# Zero-order infrared leakage of a binary collector grating

A two-level step pattern on a collector mirror can remove infrared drive-laser light from the specular direction. The light reflected by the upper level and the light reflected by the lower level then cancel in that direction. This tutorial derives the power that remains in the specular beam, called the zero-order leakage. It then turns the result into tolerances for step height, area fraction and wavelength.

## Premises and conventions

Consider a patch of the collector that is small enough to be treated as flat. The following premises define the model.

1. **Illumination.** A monochromatic plane wave of wavelength $\lambda$ meets the patch at normal incidence. The hydrogen buffer gas above the patch is modelled as a medium of refractive index 1, so the wavenumber is $k=2\pi/\lambda$.
2. **Profile.** The surface has two flat levels, a lower one at $z=0$ and an upper one at $z=h$. The $z$ axis points away from the mirror. The pattern repeats along $x$ with period $\Lambda$ and is uniform along $y$. The upper level covers the fraction $f$ of the area, with $0\le f\le 1$, and the lower level covers $1-f$. The side walls are vertical and occupy no area.
3. **Equal reflection.** Both levels have the same complex amplitude reflection coefficient $r\neq 0$. Their reflectivities $|r|^2$ are therefore equal, and so are their reflection phases.
4. **Local reflection.** Each point of a level reflects as an infinite flat mirror at that height would. The resulting field is evaluated on the plane $z=h$. Fields scattered by the side walls and edges are set to zero.
5. **Scalar field.** The light is described by one complex scalar amplitude $E$ with time factor $e^{-i\omega t}$. Its power flux along $+z$ is proportional to $\mathrm{Im}(E^*\,\partial E/\partial z)$.

The leakage $\eta_0$ is defined as the power in the zero diffraction order divided by the power that a flat mirror with the same $r$ would reflect. As a fraction of the incident power, the zero order carries $|r|^2\eta_0$.

## Step 1: the phase from each level

With the stated time factor, the incident wave travelling toward the mirror is

$$E_\mathrm{in}(z)=E_0e^{-ikz}.$$

Let a flat mirror stand at height $z_s$. At its surface the reflected amplitude is $r$ times the incident amplitude, $rE_0e^{-ikz_s}$. The reflected wave then travels upward and gains the factor $e^{ik(z-z_s)}$. Hence

$$E_\mathrm{ref}(z)=rE_0e^{-ikz_s}e^{ik(z-z_s)}=rE_0e^{ik(z-2z_s)}.$$

Evaluate this on the common plane $z=h$. For the upper level, $z_s=h$, and for the lower level, $z_s=0$:

$$E_\mathrm{upper}=rE_0e^{-ikh},\qquad E_\mathrm{lower}=rE_0e^{+ikh}.$$

The phase difference is $2kh=4\pi h/\lambda$. It corresponds to a path difference of $2h$, because light that reaches the lower level crosses the step once on the way down and once on the way up.

It is convenient to write the reflected field on this plane as $rE_0\,g(x)$, where

$$g(x)=\begin{cases}e^{-ikh}&\text{above the upper level,}\\ e^{+ikh}&\text{above the lower level.}\end{cases}$$

## Step 2: separating the zero order

The function $g$ has period $\Lambda$, so it has the Fourier series

$$g(x)=\sum_{m=-\infty}^{\infty}c_m e^{2\pi i m x/\Lambda},\qquad c_m=\frac1\Lambda\int_0^\Lambda g(x)e^{-2\pi i m x/\Lambda}\,dx.$$

Above the plane $z=h$, each term must satisfy the scalar wave equation $\nabla^2E+k^2E=0$. A term with lateral wavenumber $2\pi m/\Lambda$ therefore has the vertical wavenumber

$$k_m=\sqrt{k^2-\left(\frac{2\pi m}{\Lambda}\right)^2}.$$

The root is chosen positive for a wave that travels upward, and positive imaginary for a wave that decays upward. The reflected field is

$$E(x,z)=rE_0\sum_m c_m e^{2\pi i m x/\Lambda}e^{ik_m(z-h)}.$$

Now average the flux over one period. Products of different orders contain $e^{2\pi i(m-m')x/\Lambda}$ with $m\neq m'$, whose average is zero. Each order therefore contributes separately. A travelling order contributes $|rE_0|^2k_m|c_m|^2$. For a decaying order, $E^*\,\partial E/\partial z$ is real, so its flux is zero.

The zero order has $k_0=k$ and flux $|rE_0|^2k|c_0|^2$. A flat mirror gives $|g|=1$ everywhere with constant phase, and hence flux $|rE_0|^2k$. The ratio is

$$\eta_0=|c_0|^2.$$

The reflection coefficient has cancelled. What remains is the squared modulus of the mean of $g$ over one period.

## Step 3: the area-weighted mean

Setting $m=0$ in the Fourier integral gives the mean of $g$. The upper level contributes its constant value with weight $f$, and the lower level contributes its constant value with weight $1-f$:

$$c_0=f e^{-ikh}+(1-f)e^{ikh}.$$

Insert $e^{\pm ikh}=\cos kh\pm i\sin kh$. The cosine terms have total weight $f+(1-f)=1$. The sine terms have total weight $-f+(1-f)=1-2f$. Thus

$$c_0=\cos kh+i(1-2f)\sin kh.$$

This mean depends on the area fraction and not on the period or on where the upper regions lie within the period.

## Step 4: the leakage formula

The squared modulus is the sum of the squares of the real and imaginary parts:

$$\eta_0=\cos^2 kh+(1-2f)^2\sin^2 kh.$$

Replace $\cos^2kh$ by $1-\sin^2kh$:

$$\eta_0=1-\left[1-(1-2f)^2\right]\sin^2kh.$$

Expanding the bracket gives

$$1-(1-2f)^2=1-(1-4f+4f^2)=4f(1-f).$$

With $kh=2\pi h/\lambda$, the result is

$$\boxed{\eta_0=1-4f(1-f)\sin^2\!\left(\frac{2\pi h}{\lambda}\right)}$$

Three limits follow directly:

- If $h=0$, the sine vanishes and $\eta_0=1$. The surface is flat.
- If $f=0$ or $f=1$, the product $f(1-f)$ vanishes and $\eta_0=1$. One level covers the whole patch.
- If $h=\lambda/2$, the sine vanishes again and $\eta_0=1$. The path difference is one full wavelength, so the two levels reflect in phase.

## Step 5: the quarter-wave step

For $h=\lambda/4$ the argument of the sine is $\pi/2$, and the sine squared equals 1. Therefore

$$\eta_0=1-4f(1-f)=(1-2f)^2.$$

The amplitudes show why. The path difference $2h$ is half a wavelength, so the two contributions have opposite signs. Their magnitudes are $f$ and $1-f$, and their difference has magnitude $|1-2f|$. Equal areas make this difference zero.

To find every condition for complete cancellation, substitute $\sin^2kh=1-\cos^2kh$ in the boxed formula:

$$\eta_0=(1-2f)^2+4f(1-f)\cos^2kh.$$

Neither term can be negative, so $\eta_0=0$ requires both to vanish. The first term demands $f=1/2$. The factor $4f(1-f)$ is then 1, and the second term demands $\cos kh=0$. The conditions are therefore

$$f=\frac12,\qquad h=\frac{(2n+1)\lambda}{4},\qquad n=0,1,2,\ldots$$

The quarter-wave step is the shallowest solution. When $f\neq1/2$, no choice of $h$ can bring the leakage below $(1-2f)^2$.

The plot below shows the leakage $\eta_0$ against the step height in units of the wavelength, with the area fraction $f$ held fixed along each curve. All three curves have their minima at $h=\lambda/4$ and $h=3\lambda/4$, but only the curve for equal areas reaches zero. The further $f$ lies from $1/2$, the shallower the minima become.

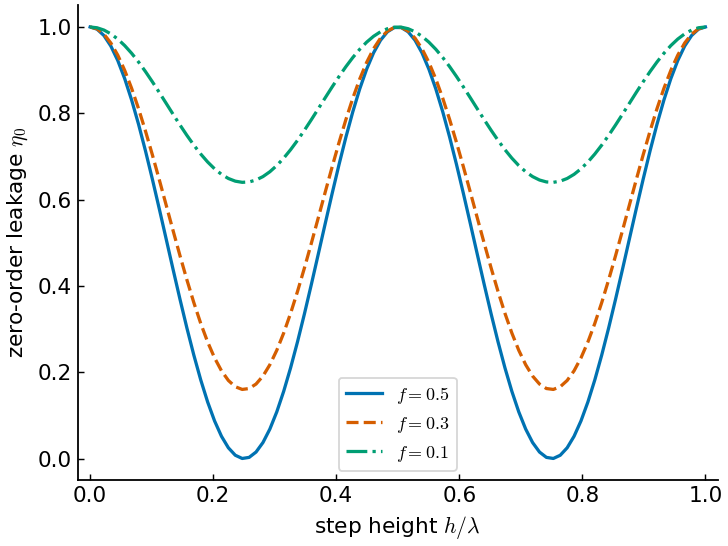

## Step 6: where the light goes

The other Fourier coefficients show the destination of the light removed from the zero order. Place the upper level on $0<x<f\Lambda$ and write $u=x/\Lambda$. The function $g$ equals the constant $e^{ikh}$ plus a change on the upper level of

$$e^{-ikh}-e^{ikh}=-2i\sin kh.$$

For $m\neq0$ the constant has no Fourier component, so

$$c_m=-2i\sin kh\int_0^f e^{-2\pi i m u}\,du=-2i\sin kh\;e^{-i\pi m f}\,\frac{\sin(\pi m f)}{\pi m}.$$

The squared modulus is

$$|c_m|^2=4\sin^2kh\,\frac{\sin^2(\pi m f)}{(\pi m)^2},\qquad m\neq0.$$

A travelling order leaves at the angle $\theta_m$ from the surface normal, where the ratio of lateral to total wavenumber gives

$$\sin\theta_m=\frac{m\lambda}{\Lambda}.$$

Its vertical wavenumber is $k_m=k\cos\theta_m$. Its power relative to the flat mirror is therefore

$$\eta_m=|c_m|^2\cos\theta_m.$$

Parseval's theorem provides a power check. Because $|g|=1$ everywhere, $\sum_m|c_m|^2=1$. The nonzero orders together thus have

$$\sum_{m\neq0}|c_m|^2=1-\eta_0=4f(1-f)\sin^2kh.$$

As $\Lambda/\lambda$ tends to infinity, $\cos\theta_m$ tends to 1 for each fixed $m$. Every $\eta_m$ is bounded by $|c_m|^2$, and these bounds have a finite sum. By dominated convergence, the total power of the travelling orders tends to the power reflected by the flat mirror. In this limit the grating redirects the infrared light without absorbing any additional power.

## Step 7: tolerances around the null

Write the area fraction and step height as deviations from the quarter-wave design:

$$f=\frac12+\varepsilon,\qquad h=\frac{\lambda}{4}+\delta.$$

Then $1-2f=-2\varepsilon$, and

$$4f(1-f)=4\left(\tfrac12+\varepsilon\right)\left(\tfrac12-\varepsilon\right)=1-4\varepsilon^2.$$

The cosine becomes

$$\cos kh=\cos\left(\frac{\pi}{2}+\frac{2\pi\delta}{\lambda}\right)=-\sin\frac{2\pi\delta}{\lambda}.$$

Inserting these expressions into the two-term form of $\eta_0$ gives

$$\eta_0=4\varepsilon^2+(1-4\varepsilon^2)\sin^2\frac{2\pi\delta}{\lambda}.$$

No small-error approximation has been made. The signs of $\varepsilon$ and $\delta$ do not matter, because both enter through squares. An error in one quantity cannot be compensated by an error in the other.

A simple budget follows from $0\le1-4\varepsilon^2\le1$ and $\sin^2 a\le a^2$:

$$\eta_0\le4\varepsilon^2+\left(\frac{2\pi\delta}{\lambda}\right)^2.$$

Suppose the leakage may not exceed $\eta_\mathrm{max}$. Give half of this allowance to each term. It is then sufficient that

$$|\varepsilon|\le\sqrt{\frac{\eta_\mathrm{max}}{8}},\qquad |\delta|\le\frac{\lambda}{2\pi}\sqrt{\frac{\eta_\mathrm{max}}{2}}.$$

Both limits scale with the square root of the allowed leakage. Reducing the allowance by a factor of four halves both tolerances.

## Step 8: a change of wavelength

Let the grating have $f=1/2$ and a step designed for wavelength $\lambda_0$, with $h=(2n+1)\lambda_0/4$. Illuminate it at $\lambda=\lambda_0(1+\tau)$, where $\tau>-1$. The phase is

$$kh=\frac{(2n+1)\pi}{2(1+\tau)}=\frac{(2n+1)\pi}{2}-\frac{(2n+1)\pi\tau}{2(1+\tau)}.$$

For $f=1/2$ the leakage is $\cos^2kh$. Shifting the cosine by an odd multiple of $\pi/2$ turns its square into a sine squared:

$$\eta_0=\sin^2\left[\frac{(2n+1)\pi\tau}{2(1+\tau)}\right].$$

To lowest order in $\tau$, this is $(2n+1)^2\pi^2\tau^2/4$. A three-quarter-wave step, $n=1$, therefore has nine times the lowest-order leakage of a quarter-wave step, $n=0$. The shallowest null is also the least sensitive to small wavelength changes.

## Numerical illustration

Take CO2 laser light with $\lambda$ = 10.6 µm, a step height $h$ = 2.65 µm and an upper-area fraction $f$ = 0.5. The phase argument is

$$\frac{2\pi h}{\lambda}=\frac{\pi}{2},$$

or 90.0 degrees, because $4h=\lambda$. The boxed formula gives

$$\eta_0=1-4\cdot\frac12\cdot\frac12\cdot1=0.$$

The nominal grating has no zero-order leakage in this model.

For the diffracted light, let the grating have an assumed period of 1 mm. The first orders leave at 0.607 degrees on either side of the normal. Each carries 40.5 percent of the power that the flat mirror would reflect.

Next, give the model grating an assumed area-fraction error $\varepsilon$ = 0.01 and an assumed height error $\delta$ = 50 nm. Also consider, as a separate case, an assumed wavelength increase of 1 percent at the nominal geometry. Let the flat mirror reflect an assumed infrared power of 100 W from the patch. The formulas of Steps 7 and 8 then give the following values.

| Case | Leakage in percent | Zero-order power in W |
|---|---:|---:|
| Nominal grating | 0 | 0 |
| Area-fraction error alone | 0.0400 | 0.0400 |
| Height error alone | 0.0878 | 0.0878 |
| Area-fraction and height errors together | 0.128 | 0.128 |
| Wavelength increase alone | 0.0242 | 0.0242 |

With these assumed errors, the height contributes more leakage than the area fraction.

Finally, set an assumed leakage limit of 0.1 percent at the nominal wavelength. The equal-share budget permits an area-fraction error of up to 0.0112 and a height error of up to 37.7 nm, each with either sign. The assumed height error exceeds its limit, while the assumed area-fraction error lies within its own. 